## Appendix. The $4\pi$ period of a spinor, read out on a rubidium Rydberg transition

### Problem

Rubidium atoms of mass $m$ = 85 amu travel in a beam at speed $v$ = 300 m/s. Each is modelled by three Rydberg levels: a doublet $|g\rangle$, $|e\rangle$, with $|e\rangle$ lying $\hbar\omega$ above $|g\rangle$, and a reference level $|i\rangle$. The phase of $|e\rangle$ is chosen so that the electric dipole matrix element is $\langle e|\hat d_z|g\rangle=-d$ with $d>0$. We assume $d$ = 1000 $q_ea_0$, where $q_e$ is the elementary charge and $a_0$ the Bohr radius. The numerical results belong to this model.

Each atom starts in $|i\rangle$ and crosses three zones.

1. A $\pi/2$ pulse maps $|i\rangle\to(|i\rangle+|g\rangle)/\sqrt2$ and $|g\rangle\to(|g\rangle-|i\rangle)/\sqrt2$, leaving $|e\rangle$ unchanged.
2. A resonant microwave field $E_0\cos\omega t$ along $z$, uniform over a length $l$ = 10 mm, drives the doublet.
3. The amplitude of $|i\rangle$ is multiplied by an adjustable phase factor $e^{i\chi}$, and the inverse of the first pulse is applied.

The three populations $P_i$, $P_g$, $P_e$ are then measured. States are written in the interaction picture of the free atom. Take the motion as classical and uniform, the evolution as free of decay, and the microwave field as having no effect on $|i\rangle$. Use the rotating-wave approximation.

**(a)** Find the evolution of the doublet in zone 2, and the probability $Q$ that an atom entering that zone in $|g\rangle$ leaves it in $|e\rangle$.

**(b)** Find the final populations and the signal $S=P_i+P_e/2$.

**(c)** Find the period of $S$ in the product $E_0l$, in terms of $v$ and of the de Broglie wavelength $\lambda$. Evaluate it, together with the amplitude $E_{2\pi}$ that drives one Rabi cycle.

**(d)** For $\chi=0$ and $E_1$ = 0.8 mV/m, compare the results at $E_0=0$, $E_1$, $E_{2\pi}$, $E_1+E_{2\pi}$ and $2E_{2\pi}$.

### Solution

**(a) Rotation of the doublet.** In the interaction picture the coupling $-\hat d_zE_0\cos\omega t$ between the two levels becomes

$$V(t)=\frac{dE_0}{2}\left(1+e^{2i\omega t}\right)|e\rangle\langle g|+\text{h.c.}$$

The rotating-wave approximation drops the terms at $2\omega$. With Pauli matrices in the basis $(|g\rangle,|e\rangle)$, this leaves

$$H=\frac{\hbar\Omega}{2}\sigma_x,\qquad \Omega=\gamma E_0,\qquad \gamma\equiv\frac{d}{\hbar}.$$

The field acts for a time $\tau=l/v$. Since $\sigma_x^2=1$, the even and odd terms of the exponential series sum separately:

$$U=e^{-iH\tau/\hbar}=\cos\frac{\alpha}{2}-i\sigma_x\sin\frac{\alpha}{2},\qquad \alpha=\Omega\tau=\frac{\gamma E_0l}{v}.\tag{1}$$

It follows that $U^\dagger\sigma_zU=\sigma_z\cos\alpha+\sigma_y\sin\alpha$, so the pseudospin turns through the angle $\alpha$ about its $x$ axis. The transition probability is

$$Q=|\langle e|U|g\rangle|^2=\sin^2\frac{\alpha}{2},$$

with period $2\pi$. The operator itself obeys $U(\alpha+2\pi)=-U(\alpha)$ and has period $4\pi$.

**(b) Interference with the reference level.** The level $|i\rangle$ and the doublet form the two arms of an interferometer. After zones 1 and 2 and the phase shift, the state is

$$\frac{1}{\sqrt2}\left(e^{i\chi}|i\rangle+\cos\frac{\alpha}{2}\,|g\rangle-i\sin\frac{\alpha}{2}\,|e\rangle\right).$$

The inverse pulse maps $|i\rangle\to(|i\rangle-|g\rangle)/\sqrt2$ and $|g\rangle\to(|i\rangle+|g\rangle)/\sqrt2$. The final amplitudes are therefore

$$a_{i,g}=\frac12\left(\cos\frac{\alpha}{2}\pm e^{i\chi}\right),\qquad a_e=-\frac{i}{\sqrt2}\sin\frac{\alpha}{2},$$

with the upper sign for level $|i\rangle$. Their squared moduli,

$$P_{i,g}=\frac14\left(1+\cos^2\frac{\alpha}{2}\pm2\cos\chi\cos\frac{\alpha}{2}\right),\qquad P_e=\frac12\sin^2\frac{\alpha}{2},\tag{2}$$

add up to 1. In $S$ the squared sine and cosine combine to a constant:

$$\boxed{S=\frac12\left(1+\cos\chi\cos\frac{\alpha}{2}\right).}\tag{3}$$

The coefficient of $\cos\chi$ in the bracket is $\langle g|U|g\rangle=\tfrac12\operatorname{Tr}U$, which is also the expectation value of $U$ in an unpolarised doublet. It is linear in $U$ and so retains the sign that $Q$ loses.

**(c) The period.** For $\cos\chi\neq0$, Eq. (3) has period $4\pi$ in $\alpha$. Equation (1) and $\lambda=2\pi\hbar/(mv)$ give

$$\boxed{\Delta(E_0l)=\frac{4\pi v}{\gamma}=\frac{8\pi^2\hbar}{\gamma m\lambda}.}\tag{4}$$

The data yield $d$ = 8.48 × 10⁻²⁷ C m, $\gamma$ = 8.04 × 10⁷ m/(V s) and $\lambda$ = 15.6 pm. Either form of Eq. (4) then gives $\Delta(E_0l)$ = 0.0469 mV.

One Rabi cycle, $\alpha=2\pi$, takes half of this period, so $E_{2\pi}=2\pi v/(\gamma l)$ = 2.34 mV/m. The transit time is $\tau$ = 0.0333 ms, and the Rabi frequency at this amplitude is $\Omega/2\pi=1/\tau$ = 30 kHz.

**(d) Comparison.** With $\alpha=2\pi E_0/E_{2\pi}$ and $\chi=0$, the expression for $Q$ and Eqs. (2) and (3) give:

| Setting | $E_0$ (mV/m) | $\alpha/\pi$ | $Q$ | $P_i$ | $P_g$ | $P_e$ | $S$ |
|---|---|---|---|---|---|---|---|
| No field | 0 | 0 | 0 | 1 | 0 | 0 | 1 |
| $E_1$ | 0.8 | 0.682 | 0.771 | 0.546 | 0.068 | 0.386 | 0.739 |
| $E_{2\pi}$ | 2.34 | 2 | 0 | 0 | 1 | 0 | 0 |
| $E_1+E_{2\pi}$ | 3.14 | 2.682 | 0.771 | 0.068 | 0.546 | 0.386 | 0.261 |
| $2E_{2\pi}$ | 4.69 | 4 | 0 | 1 | 0 | 0 | 1 |

Adding one Rabi cycle leaves $Q$ and $P_e$ unchanged, exchanges $P_i$ and $P_g$, and turns $S$ into $1-S$. By Eq. (3) this is a shift of the fringe in $\chi$ by $\pi$.

The signal $S$ has twice the period of the transition probability $Q$, as the plot of both against $E_0$ shows for $\chi=0$, $l$ = 10 mm and $v$ = 300 m/s. At $E_{2\pi}$ = 2.34 mV/m, $Q$ is back at zero, while $S$ has fallen from 1 to 0. Only at $2E_{2\pi}$ = 4.69 mV/m, after two Rabi cycles, do both regain their zero-field values.

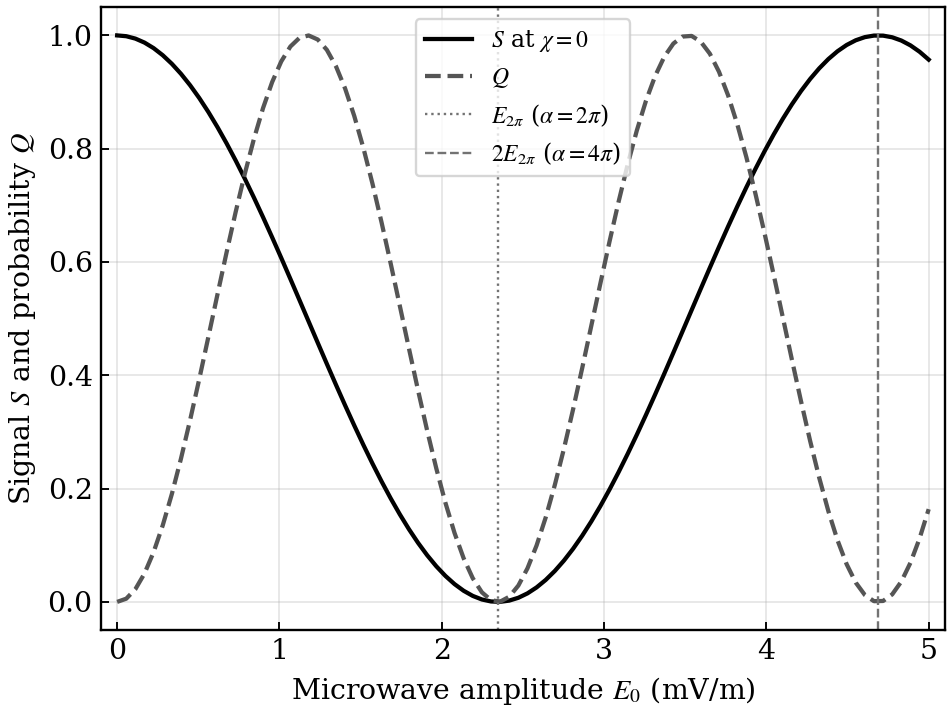

A factor $-1$ common to all three amplitudes would change no probability. The Rabi cycle instead acts as $\operatorname{diag}(1,-1,-1)$ in the basis $(|i\rangle,|g\rangle,|e\rangle)$, and converts $(|i\rangle+|g\rangle)/\sqrt2$ into the orthogonal state $(|i\rangle-|g\rangle)/\sqrt2$. At $\chi=0$ the atom is therefore found in $|g\rangle$ after a $2\pi$ rotation, and a $4\pi$ rotation, at $E_0$ = 4.69 mV/m, returns it to $|i\rangle$.